# Equilibrium residue of carbonyl fluoride in a wet plasma exhaust

I want the mole fraction of COF₂ that equilibrium leaves behind when CF₄ has been broken up in a steam torch. The reaction that removes the COF₂ is

$$\mathrm{COF_2 + H_2O \rightleftharpoons CO_2 + 2\,HF}.$$

The relation I am after is

$$y_{\mathrm{COF_2}}=\frac{y_{\mathrm{CO_2}}\,y_{\mathrm{HF}}^2}{K(T)\,y_{\mathrm{H_2O}}}\,\frac{p}{p^\circ}.$$

The fractions on its right side are tied to each other by the feed. So I first derive the relation, and then close it with the element balances, to see what happens when I turn the water valve or change the pressure.

## Premises and conventions

1. The gas leaving the torch is a neutral ideal-gas mixture at one temperature $T$ and one total pressure $p$.
2. All CF₄ has been consumed. The gas contains COF₂, H₂O, CO₂, HF and N₂ and no other species. Nitrogen is inert.
3. The mixture has reached equilibrium at $T$ and $p$.
4. Mole fractions $y_i$ are wet fractions: water and HF count in the total.
5. The standard pressure is $p^\circ$, and I write $P=p/p^\circ$. The constant $K$ is dimensionless and belongs to the reaction as written, with one COF₂ on the left.

I count amounts per mole of CF₄ fed. The feed then holds $r$ moles of steam and $b$ moles of nitrogen, with $b\ge 0$.

## One reaction is enough

First I check that no second independent reaction hides among the five species. Let $\nu_i$ be the changes in their amounts. Conservation of the elements demands

- carbon: $\nu_{\mathrm{COF_2}}+\nu_{\mathrm{CO_2}}=0$,
- fluorine: $2\nu_{\mathrm{COF_2}}+\nu_{\mathrm{HF}}=0$,
- hydrogen: $2\nu_{\mathrm{H_2O}}+\nu_{\mathrm{HF}}=0$,
- nitrogen: $\nu_{\mathrm{N_2}}=0$.

Setting $\nu_{\mathrm{COF_2}}=-1$ fixes the rest: $\nu_{\mathrm{CO_2}}=1$, $\nu_{\mathrm{HF}}=2$ and $\nu_{\mathrm{H_2O}}=-1$. The oxygen balance, $-1-1+2=0$, is then satisfied as well. Every permitted change is therefore a multiple of the reaction above, and a single variable describes the composition.

## Amounts from the element balances

As that variable I take $x$, the moles of COF₂ left per mole of CF₄ fed. It is also the fraction of the carbon that is still COF₂, so $0\le x\le 1$.

Carbon gives $n_{\mathrm{CO_2}}=1-x$. Four moles of fluorine atoms came in and $2x$ of them sit in COF₂, so $n_{\mathrm{HF}}=4-2x$. Oxygen came in as $r$ moles of atoms, of which $x$ are in COF₂ and $2(1-x)$ in CO₂. The remainder is water:

$$n_{\mathrm{H_2O}}=r-x-2(1-x)=r-2+x.$$

Hydrogen checks this: $(4-2x)+2(r-2+x)=2r$, which is what the steam brought.

Complete conversion, $\mathrm{CF_4+2\,H_2O\to CO_2+4\,HF}$, takes two moles of water. I therefore define the excess

$$e=r-2,\qquad n_{\mathrm{H_2O}}=e+x.$$

The total amount is

$$N=x+(e+x)+(1-x)+(4-2x)+b=N_0-x,\qquad N_0=5+e+b.$$

One consequence needs no thermodynamics. The amount of water cannot be negative, so $x\ge -e=2-r$. For $1\le r<2$ at least the fraction $2-r$ of the carbon stays as COF₂, whatever the value of $K$, because the oxygen to convert it is missing. From here on I take $e\ge 0$.

## The equilibrium condition

At fixed $T$ and $p$ equilibrium is the minimum of the Gibbs energy $G=\sum_i n_i\mu_i$. For an ideal gas with partial pressures $p_i=y_ip$,

$$\mu_i=\mu_i^\circ(T)+RT\ln\!\left(y_iP\right).$$

Let the reaction advance by $d\xi$, so that $dn_i=\nu_i\,d\xi$. The change in $G$ is $\sum_i\mu_i\,dn_i+\sum_i n_i\,d\mu_i$, and the second sum vanishes by the Gibbs–Duhem relation at constant $T$ and $p$. Hence

$$\frac{dG}{d\xi}=\sum_i\nu_i\mu_i=\Delta G^\circ+RT\ln Q,$$

$$Q=\frac{(y_{\mathrm{CO_2}}P)(y_{\mathrm{HF}}P)^2}{(y_{\mathrm{COF_2}}P)(y_{\mathrm{H_2O}}P)}=\frac{y_{\mathrm{CO_2}}\,y_{\mathrm{HF}}^2}{y_{\mathrm{COF_2}}\,y_{\mathrm{H_2O}}}\,P.$$

Three factors of $P$ stand above and two below, so one survives. It reflects the fact that two molecules turn into three.

Where the derivative vanishes, $Q=K$ with $K=\exp(-\Delta G^\circ/RT)$. Solving $Q=K$ for the COF₂ fraction gives

$$\boxed{\,y_{\mathrm{COF_2}}=\frac{y_{\mathrm{CO_2}}\,y_{\mathrm{HF}}^2}{K(T)\,y_{\mathrm{H_2O}}}\,\frac{p}{p^\circ}\,}$$

The choice of $p^\circ$ drops out. In partial pressures the condition reads $Kp^\circ=p_{\mathrm{CO_2}}p_{\mathrm{HF}}^2/(p_{\mathrm{COF_2}}p_{\mathrm{H_2O}})$. The right side knows nothing of $p^\circ$, so $K$ scales as $1/p^\circ$, and the combination $p/(Kp^\circ)$ in the boxed result stays the same. I do have to use the $p^\circ$ for which $K$ was stated.

## There is one solution, and it is the minimum

I still need to know that the stationary point is a minimum and that there is no other. With the amounts inserted,

$$Q(x)=P\,\frac{(1-x)(4-2x)^2}{x\,(e+x)\,(N_0-x)}.$$

Its logarithmic derivative is

$$\frac{d\ln Q}{dx}=-\frac{1}{1-x}-\frac{2}{2-x}-\frac1x-\frac1{e+x}+\frac1{N_0-x}.$$

The last term is the one positive term. Since $N_0\ge 5$, I have $N_0-x>1-x$, so the first term outweighs it. Thus $Q$ falls strictly as $x$ rises, from infinity at $x\to0$ to zero at $x\to1$. It crosses the value $K$ once.

Advancing the reaction lowers $x$, with $d\xi=-dx$. So $dG/d\xi$ rises strictly with $\xi$, from minus infinity to plus infinity. The crossing is the one minimum of $G$.

## What the valves do

The boxed relation suggests that more water and less pressure lower the residue. But all four fractions move together, so I want a proof that includes the balances. The monotonic $Q(x)$ supplies it.

**Pressure.** At fixed $x$, lowering $P$ lowers $Q$. The falling curve $Q(x)$ moves down, and its crossing with the fixed level $K$ moves to smaller $x$. The fraction $y_{\mathrm{COF_2}}=x/(N_0-x)$ increases with $x$, so it falls too. Lower pressure at fixed temperature and feed ratios means less COF₂.

**Water.** At fixed $x$ and $b$, raising $e$ enlarges both $e+x$ and $N_0-x$, so $Q$ again moves down and $x$ falls. In $x/(N_0-x)$ the numerator falls while $N_0$ grows, so the mole fraction falls as well.

This is more than dilution. Suppose I replace nitrogen by steam mole for mole, which keeps $N_0$ fixed. The factor $e+x$ still grows, so $x$ and $y_{\mathrm{COF_2}}$ still fall.

**Nitrogen.** Raising $b$ at fixed $e$ enlarges $N_0$. This lowers $Q$ at fixed $x$, and therefore lowers $x$ itself. Inert gas added before equilibrium is reached thus reduces the amount of COF₂ as well as its fraction. It acts through the partial pressures, as a lower total pressure does.

**Temperature.** A larger $K$ raises the level that the falling curve must meet, so $x$ falls. The Gibbs–Helmholtz relation gives

$$\frac{d\ln K}{dT}=\frac{\Delta H^\circ}{RT^2}.$$

If $\Delta H^\circ$ is negative, $K$ falls on heating and the residue rises.

## A closed formula for the residue

The condition $Q=K$ is a cubic equation in $x$. I look for a short formula with a proven error bound. Writing $(4-2x)^2=16(1-x/2)^2$ and dividing by $KN_0(1-x/N_0)$, I get

$$x(e+x)=a\,\varphi(x),\qquad a=\frac{16P}{KN_0},\qquad \varphi(x)=\frac{(1-x)(1-x/2)^2}{1-x/N_0}.$$

If $\varphi$ is replaced by 1, the cubic becomes a quadratic, $x_+(e+x_+)=a$. Its positive root is

$$x_+=\frac{-e+\sqrt{e^2+4a}}{2}=\frac{2a}{e+\sqrt{e^2+4a}}.$$

I use the second form for numbers, since it does not subtract two nearly equal quantities when $a$ is small.

**Upper bound.** For $0<x<1$ the denominator of $\varphi$ exceeds $1-x$, because $N_0>1$. Hence $\varphi<(1-x/2)^2<1$. So $x(e+x)<a=x_+(e+x_+)$. The function $x(e+x)$ increases for positive $x$, therefore $x<x_+$.

**Lower bound.** The denominator of $\varphi$ is also less than 1, and $(1-x/2)^2=1-x+x^2/4>1-x$. Therefore

$$\varphi(x)>(1-x)^2>1-2x>1-2x_+.$$

Let $x_+<1/2$ and put $\theta=1-2x_+$, which lies between 0 and 1. Then

$$\theta x_+(e+\theta x_+)<\theta x_+(e+x_+)=\theta a<x(e+x).$$

Using the increase of $x(e+x)$ once more, I find $x>\theta x_+$. Together,

$$(1-2x_+)\,x_+<x<x_+ .$$

The relative error of $x_+$, referred to $x_+$, is below $2x_+$. The formula improves as the residue becomes smaller.

For the mole fraction, $N_0-x$ lies between $N_0-x_+$ and $N_0$, so

$$\frac{(1-2x_+)\,x_+}{N_0}<y_{\mathrm{COF_2}}<\frac{x_+}{N_0-x_+}.$$

For $x_+\ll1$ both ends approach $x_+/N_0$.

## Two regimes

**Ample water, $e^2\gg a$.** From $x_+=a/(e+x_+)$ it follows that $x_+<a/e$. Putting this bound back into the denominator gives

$$\frac{a/e}{1+a/e^2}<x_+<\frac ae .$$

So $x_+\to a/e$ when $a/e^2$ is small. If $x_+$ is small as well,

$$y_{\mathrm{COF_2}}\simeq\frac{16\,P}{K\,e\,N_0^2},\qquad N_0=5+e+b.$$

This agrees with the boxed relation when I insert the fractions of complete conversion, $y_{\mathrm{CO_2}}=1/N_0$, $y_{\mathrm{HF}}=4/N_0$ and $y_{\mathrm{H_2O}}=e/N_0$. The number 16 is the square of the four HF molecules made from each CF₄.

The sensitivity to excess water at fixed $b$ is

$$\frac{\partial\ln y_{\mathrm{COF_2}}}{\partial\ln e}=-1-\frac{2e}{5+e+b}.$$

The first term is the mass action of water. The second is the net effect of dilution, since $N_0$ enters as $N_0^{-2}$. The local exponent lies between $-1$ and $-3$.

**Water just sufficient, $e=0$.** The quadratic reduces to $x_+=\sqrt a$, and for small $x_+$

$$y_{\mathrm{COF_2}}\simeq\frac{4}{N_0^{3/2}}\sqrt{\frac PK},\qquad N_0=5+b.$$

Here the water that remains is the water that the unconverted COF₂ has failed to consume, so $n_{\mathrm{H_2O}}=x$. The residue then scales as $K^{-1/2}$ instead of $K^{-1}$. For a large $K$ this is a much larger residue.

**Between the two.** Differentiating $x_+(e+x_+)=a$ at fixed $e$ yields

$$\frac{\partial\ln x_+}{\partial\ln a}=\frac{e+x_+}{e+2x_+}.$$

At fixed feed $a$ is proportional to $P/K$. This expression is therefore the pressure exponent of $x_+$. It runs from $1/2$ without excess water towards 1 with ample water.

The same exponent multiplies the temperature response. With ample water it is 1, and

$$\frac{d\ln y_{\mathrm{COF_2}}}{dT}\simeq-\frac{\Delta H^\circ}{RT^2}.$$

## Numerical illustration: CF₄ in an atmospheric steam torch

I take a model torch whose outlet gas is in equilibrium at $T=$ 1200 K and $p=$ 101.325 kPa, with $p^\circ=$ 100 kPa. Per mole of CF₄ the feed brings $r=$ 6 moles of steam and $b=$ 20 moles of nitrogen.

For the reaction I assume $\Delta H^\circ=$ −60 kJ/mol and $\Delta S^\circ=$ 110 J/(mol K) at this temperature. The residues below rest on these two assumed parameters and are results of the model.

**Constant.** From $\Delta G^\circ=\Delta H^\circ-T\Delta S^\circ$,

$$K=\exp\!\left(\frac{\Delta S^\circ}{R}-\frac{\Delta H^\circ}{RT}\right),$$

which gives $K=$ 2.28 × 10⁸.

**Feed.** The excess is $e=r-2=$ 4, and $N_0=5+e+b=$ 29. With $P=$ 1.013 I get $a=$ 2.46 × 10⁻⁹.

**Residue.** The closed formula gives $x_+=$ 6.14 × 10⁻¹⁰ moles of COF₂ per mole of CF₄ fed. The bound on its relative error is $2x_+=$ 1.2 × 10⁻⁹, so to the figures printed here it is the solution of the cubic.

The outlet composition is:

| Species | Wet mole fraction |
|---|---|
| CO₂ | 0.0345 |
| HF | 0.138 |
| H₂O | 0.138 |
| COF₂ | 2.12 × 10⁻¹¹ |

The last line follows from the first three through the boxed relation.

**The same torch without excess water.** I now cut the steam to $r=2$ and leave the nitrogen, temperature and pressure as they were. The residue becomes $y_{\mathrm{COF_2}}=$ 2.13 × 10⁻⁶, or 2.13 ppm by mole. That is larger by a factor of 1.0 × 10⁵. In this model the excess steam, and not the size of $K$ alone, sets how little COF₂ remains.

How much excess steam does it take to bring the residue down from its value at $e=0$? The figure shows $y_{\mathrm{COF_2}}\simeq x_+/N_0$ against $e$ at $T=$ 1200 K, $p=$ 101.325 kPa and $b=$ 20, together with the two limiting laws. The limits cross near $e=$ 5.3 × 10⁻⁵ moles per mole of CF₄; well below this excess the residue stays on its plateau, and well above it the residue follows the ample-water law.

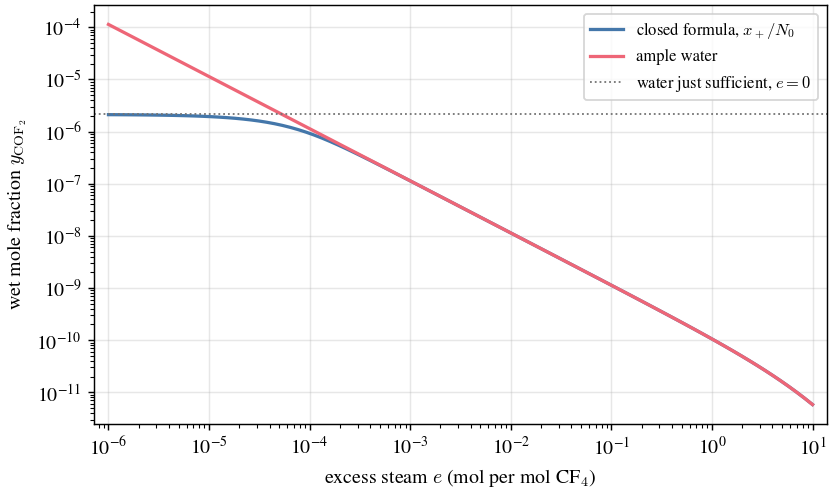

**Temperature.** With the excess steam restored, $-\Delta H^\circ/RT^2$ is 0.50 percent per kelvin. The equilibrium residue rises at this relative rate if the outlet gas is slightly hotter.